\section{Closed-loop pole of single-coincidence predictive control}

The pressure controller considered here aims at its target $P$ samples ahead, where $P$ is the coincidence horizon. For a first-order process the horizon fixes the closed-loop pole in closed form. The derivation starts from the continuous lag, constructs the prediction and the control rule, and then closes the loop.

\subsection*{Premises and conventions}

Let $y(t)$ be the deviation of the chamber pressure from a steady operating point, and $u(t)$ the deviation of the valve command from its value at that point. The sign of $u$ is chosen so that a positive command raises the pressure. The premises are as follows.
\begin{enumerate}
\item The pressure follows a linear first-order lag with time constant $\tau>0$ and steady gain $K>0$, without dead time:
\begin{equation}
\tau\,\frac{dy}{dt}=-y+K u .
\label{eq:lag}
\end{equation}
\item The pressure is measured without error at the instants $t_k=kT_s$, and the command is held at $u_k$ for $t_k\le t<t_{k+1}$.
\item The target $r$ is constant, there is no disturbance, and the command does not reach a limit.
\item The controller knows $\tau$ and $K$. The premise on $K$ is relaxed in the subsection on gain error.
\end{enumerate}
The notation $y_{k+j|k}$ denotes the pressure predicted at sample $k$ for sample $k+j$.

\subsection*{The sampled process}

Multiply \eqref{eq:lag} by $e^{t/\tau}/\tau$. The terms in $y$ combine into a total derivative,
\begin{equation}
\frac{d}{dt}\left(e^{t/\tau}y\right)=\frac{K}{\tau}\,e^{t/\tau}u .
\end{equation}
Integrate from $t_k$ to $t_{k+1}$, where $u=u_k$ is constant, and divide by $e^{t_{k+1}/\tau}$:
\begin{equation}
y_{k+1}=e^{-T_s/\tau}y_k+\frac{K u_k}{\tau}\int_0^{T_s}e^{-(T_s-s)/\tau}\,ds .
\end{equation}
The integral equals $\tau(1-e^{-T_s/\tau})$. With
\begin{equation}
a=e^{-T_s/\tau},\qquad 0<a<1,
\label{eq:a}
\end{equation}
the process at the sampling instants is therefore
\begin{equation}
y_{k+1}=a\,y_k+K(1-a)\,u_k .
\label{eq:plant}
\end{equation}
Under a constant command the error relative to the final value shrinks by the factor $a$ per sample, so $a$ is the open-loop pole.

\subsection*{Prediction under a constant command}

At sample $k$ the controller considers future commands that all have the same value $u$. Repeated use of \eqref{eq:plant} gives
\begin{equation}
y_{k+j|k}=a^j y_k+K(1-a)\,u\sum_{i=0}^{j-1}a^i .
\end{equation}
To verify this by induction, note that it reduces to \eqref{eq:plant} for $j=1$. If it holds for $j$, one more application of \eqref{eq:plant} multiplies the sum by $a$ and adds a term 1, which produces the sum for $j+1$. The geometric sum equals $(1-a^j)/(1-a)$, and hence
\begin{equation}
y_{k+j|k}=a^j y_k+K(1-a^j)\,u .
\label{eq:pred}
\end{equation}

\subsection*{The control rule}

The rule imposes one condition: the prediction must coincide with the target $P$ samples ahead, where $P\ge1$ is an integer. Setting $y_{k+P|k}=r$ in \eqref{eq:pred} gives a linear equation for $u$. Its coefficient $K(1-a^P)$ is positive, so the solution is unique:
\begin{equation}
u_k=\frac{r-a^P y_k}{K(1-a^P)} .
\label{eq:law}
\end{equation}
The controller applies this value for one sampling interval. At sample $k+1$ it measures the pressure again and solves the same problem with the coincidence point moved to $k+1+P$. The distance to the coincidence point thus remains $P$.

The rule can be rearranged by writing $r=(1-a^P)r+a^P r$ in the numerator:
\begin{equation}
u_k=\frac{r}{K}+\frac{a^P}{K(1-a^P)}\,(r-y_k) .
\label{eq:prop}
\end{equation}
The first term is the command that holds the pressure at $r$ in steady state. The second is proportional feedback, whose gain falls as $P$ grows because $a^P$ falls.

\subsection*{Closing the loop}

Substitute \eqref{eq:law} into \eqref{eq:plant}. The gain $K$ cancels, and
\begin{equation}
y_{k+1}=\left[a-\frac{(1-a)a^P}{1-a^P}\right]y_k+\frac{1-a}{1-a^P}\,r .
\label{eq:closed}
\end{equation}
Over the common denominator, the numerator of the bracket is
\begin{equation}
a(1-a^P)-(1-a)a^P=a-a^{P+1}-a^P+a^{P+1}=a-a^P .
\end{equation}
The coefficient of $y_k$ is therefore
\begin{equation}
\boxed{\;\lambda_P=\frac{a-a^P}{1-a^P}\;}
\label{eq:pole}
\end{equation}
Moreover,
\begin{equation}
1-\lambda_P=\frac{1-a^P-a+a^P}{1-a^P}=\frac{1-a}{1-a^P},
\label{eq:oneminus}
\end{equation}
which is the coefficient of $r$ in \eqref{eq:closed}. The closed loop thus obeys
\begin{equation}
y_{k+1}=\lambda_P\,y_k+(1-\lambda_P)\,r .
\label{eq:loop}
\end{equation}
For zero initial pressure deviation, the $z$-transform of this recursion gives the transfer function $(1-\lambda_P)/(z-\lambda_P)$ from target to pressure. Its numerator is nonzero by \eqref{eq:oneminus}, so $z=\lambda_P$ is its pole. At $z=1$ the transfer function equals 1, so a stable loop settles at the target.

With the error $e_k=r-y_k$, subtraction of \eqref{eq:loop} from $r$ gives $e_{k+1}=\lambda_P e_k$, and therefore
\begin{equation}
e_k=\lambda_P^k\,e_0 .
\label{eq:error}
\end{equation}

\subsection*{Dependence on the horizon}

Equation \eqref{eq:oneminus} can be written as
\begin{equation}
\lambda_P=1-\frac{1-a}{1-a^P} .
\end{equation}
As $P$ increases, $a^P$ decreases strictly, the denominator increases, and the subtracted fraction decreases. Hence $\lambda_P$ increases strictly with $P$. The two ends of the range are
\begin{equation}
\lambda_1=\frac{a-a}{1-a}=0,\qquad \lim_{P\to\infty}\lambda_P=a ,
\end{equation}
where the limit follows from $a^P\to0$. Consequently
\begin{equation}
0\le\lambda_P<a<1
\end{equation}
for every finite $P\ge1$. The loop is stable, and its error decays without change of sign.

For $P=1$ the error vanishes after one sample: the response is deadbeat. For $P\to\infty$ the feedback gain in \eqref{eq:prop} tends to zero, the command tends to the constant $r/K$, and the error decays at the open-loop rate. For $P\ge2$ the pole is positive, and a closed-loop time constant $\tau_c$ is defined by $\lambda_P=e^{-T_s/\tau_c}$:
\begin{equation}
\tau_c=-\frac{T_s}{\ln\lambda_P} .
\label{eq:tauc}
\end{equation}
Since $\lambda_P<a$, it satisfies $\tau_c<\tau$.

Equation \eqref{eq:pole} can also be solved for the horizon. Let $\lambda^\ast$ be a desired pole with $0\le\lambda^\ast<a$. From $\lambda^\ast(1-a^P)=a-a^P$ follows $a^P(1-\lambda^\ast)=a-\lambda^\ast$, so that
\begin{equation}
P=\frac{1}{\ln a}\,\ln\frac{a-\lambda^\ast}{1-\lambda^\ast} .
\label{eq:design}
\end{equation}
If the right-hand side is not an integer, rounding it up gives a pole above $\lambda^\ast$, because $\lambda_P$ increases with $P$.

\subsection*{Why the target is not reached after \(P\) samples}

Each plan reaches the target at its coincidence point, yet the error \eqref{eq:error} after $P$ samples is nonzero for $P\ge2$. The difference comes from reapplying the rule. To show this, insert \eqref{eq:law} into \eqref{eq:pred} and form the planned error:
\begin{align}
r-y_{k+j|k}
&=r-a^jy_k-\frac{(1-a^j)(r-a^Py_k)}{1-a^P}\notag\\
&=\frac{(a^j-a^P)\,r-(a^j-a^P)\,y_k}{1-a^P}\notag\\
&=\frac{a^j-a^P}{1-a^P}\,e_k .
\label{eq:plan}
\end{align}
In the second line the products $a^{j+P}y_k$ have cancelled. The planned error is zero at $j=P$ and has the opposite sign to $e_k$ for $j>P$. If the initial command were held, the pressure would thus cross the target and settle beyond it.

The first step of the plan, $j=1$, multiplies the error by $\lambda_P$. This step is carried out before the plan is replaced by a new one of the same form. The closed-loop response is therefore a sequence of identical first steps, with the factor $\lambda_P$ each time, and does not follow the remainder of any single plan when $P\ge2$.

\subsection*{Fast sampling at a fixed horizon time}

Let the horizon time $H=PT_s$ be fixed while $P\to\infty$ and $T_s=H/P\to0$. Then $a^P=e^{-H/\tau}$ stays constant, and $1-a=T_s/\tau+O(T_s^2)$. Equation \eqref{eq:oneminus} becomes
\begin{equation}
\lambda_P=1-\frac{T_s}{\tau(1-e^{-H/\tau})}+O(T_s^2) .
\end{equation}
Since $\ln(1-x)=-x+O(x^2)$, equation \eqref{eq:tauc} gives
\begin{equation}
\tau_c\to\tau\left(1-e^{-H/\tau}\right) .
\label{eq:fast}
\end{equation}
In this limit the horizon time, rather than the number of samples, sets the closed-loop speed. The open-loop limit in the subsection on dependence on the horizon is different: there $T_s$ is fixed and $H$ grows without bound.

\subsection*{Effect of a gain error}

Now let the process have the gain $gK$, with $g>0$, while the controller still uses $K$ in \eqref{eq:law}. The time constant remains correctly known. The closed loop is
\begin{equation}
y_{k+1}=a y_k+g(1-a)\frac{r-a^Py_k}{1-a^P},
\label{eq:mismatch}
\end{equation}
and its pole is
\begin{equation}
\lambda_P(g)=a-g\,\frac{(1-a)a^P}{1-a^P} .
\end{equation}
This is below $a$, hence below 1. Stability requires in addition that it exceed $-1$, which means
\begin{equation}
g<\frac{(1+a)(1-a^P)}{(1-a)a^P} .
\label{eq:stability}
\end{equation}
The right-hand side increases with $P$, since $(1-a^P)/a^P=a^{-P}-1$ does. A longer horizon therefore tolerates a larger gain error before the loop becomes unstable.

In steady state $y_{k+1}=y_k=y_\infty$. Equation \eqref{eq:mismatch} divided by $1-a$ then gives $y_\infty(1-a^P)=g(r-a^Py_\infty)$, or
\begin{equation}
y_\infty=\frac{g\,r}{1-a^P+g a^P},\qquad
r-y_\infty=\frac{(1-g)(1-a^P)}{1-a^P+g a^P}\,r .
\end{equation}
For $g\ne1$ and $r\ne0$ an offset remains. The rule \eqref{eq:law} contains no accumulated error that could remove it.

\subsection*{Numerical illustration: chamber pressure}

Consider a model chamber with $T_s=50$ ms and $\tau=0.6$ s. The command is expressed as a fraction of full valve travel. The gain is an assumed $K=40$ Pa per unit command, and the operating point leaves an assumed command range of 0.5 in the direction of higher pressure. The pressure is to rise by $r=2$ Pa from rest, with the horizon $P=8$.

Equation \eqref{eq:a} gives $a=0.9200$, and $a^P=0.5134$. From \eqref{eq:pole} and \eqref{eq:tauc},
\begin{equation}
\lambda_P=\frac{0.9200-0.5134}{1-0.5134}=0.836,\qquad
\tau_c=0.279\ \mathrm{s} .
\end{equation}
The closed loop is faster than the open-loop lag of 0.6 s. The fast-sampling expression \eqref{eq:fast}, evaluated at the same horizon time of 0.400 s, gives 0.292 s.

How does the choice of horizon set the speed of the loop? The plot shows $\tau_c$ from \eqref{eq:tauc} and the fast-sampling expression \eqref{eq:fast} at the same horizon time $H=PT_s$, with $T_s=50$ ms and $\tau=0.6$ s held fixed; the curves are drawn through continuous $P$, of which only the integers can be chosen. Both rise towards the open-loop time constant, and the sampled loop is slightly faster than the fast-sampling expression, by a margin that shrinks as the horizon grows.

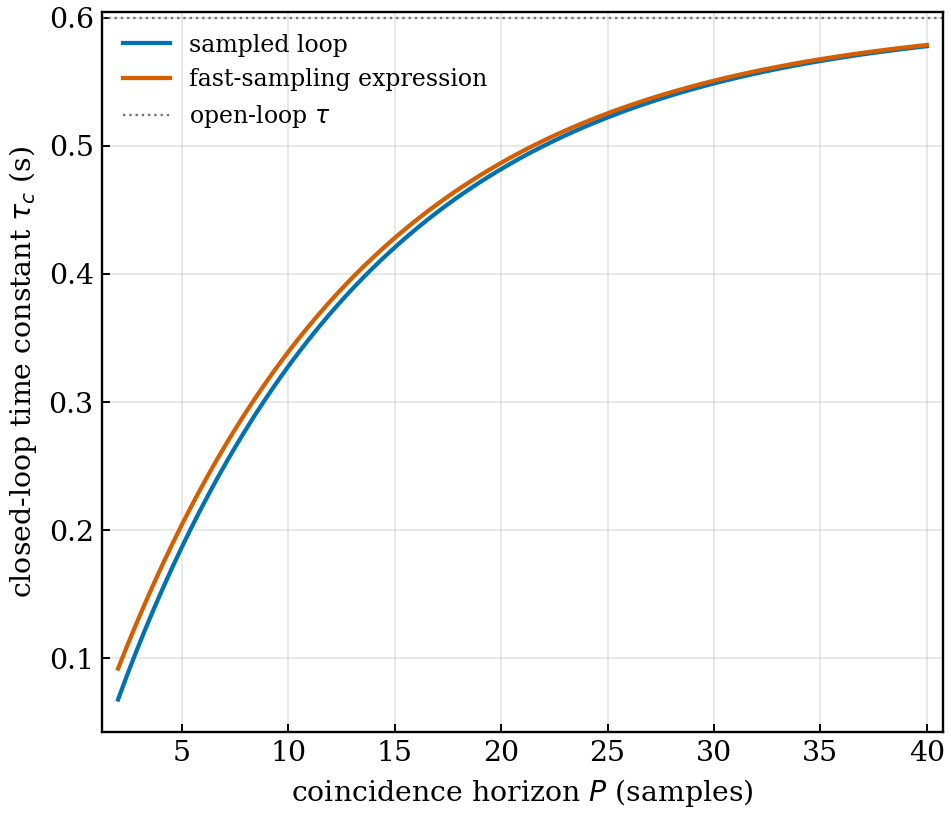

The first command follows from \eqref{eq:law} with $y_0=0$ and equals 0.103. By \eqref{eq:prop} and \eqref{eq:error}, the later commands decrease monotonically towards $r/K=0.0500$, so the first is the largest, and it lies within the available range. The deadbeat choice $P=1$ would require a first command of 0.625, which exceeds that range and violates the third premise.

The table compares the error planned at the start, from \eqref{eq:plan}, with the error when the rule is reapplied at each sample, from \eqref{eq:error}.

\begin{center}
\begin{tabular}{ccc}
\hline
Sample & Initial plan held (Pa) & Rule reapplied (Pa)\\
\hline
0 & 2 & 2\\
1 & 1.67 & 1.67\\
4 & 0.835 & 0.975\\
8 & 0 & 0.476\\
16 & −1.03 & 0.113\\
\hline
\end{tabular}
\end{center}

The two columns agree at the first sample, whose error ratio is the pole. The held plan then meets the target at sample 8 and passes beyond it, while the reapplied rule approaches the target from one side with the constant factor $\lambda_P=0.836$ per sample.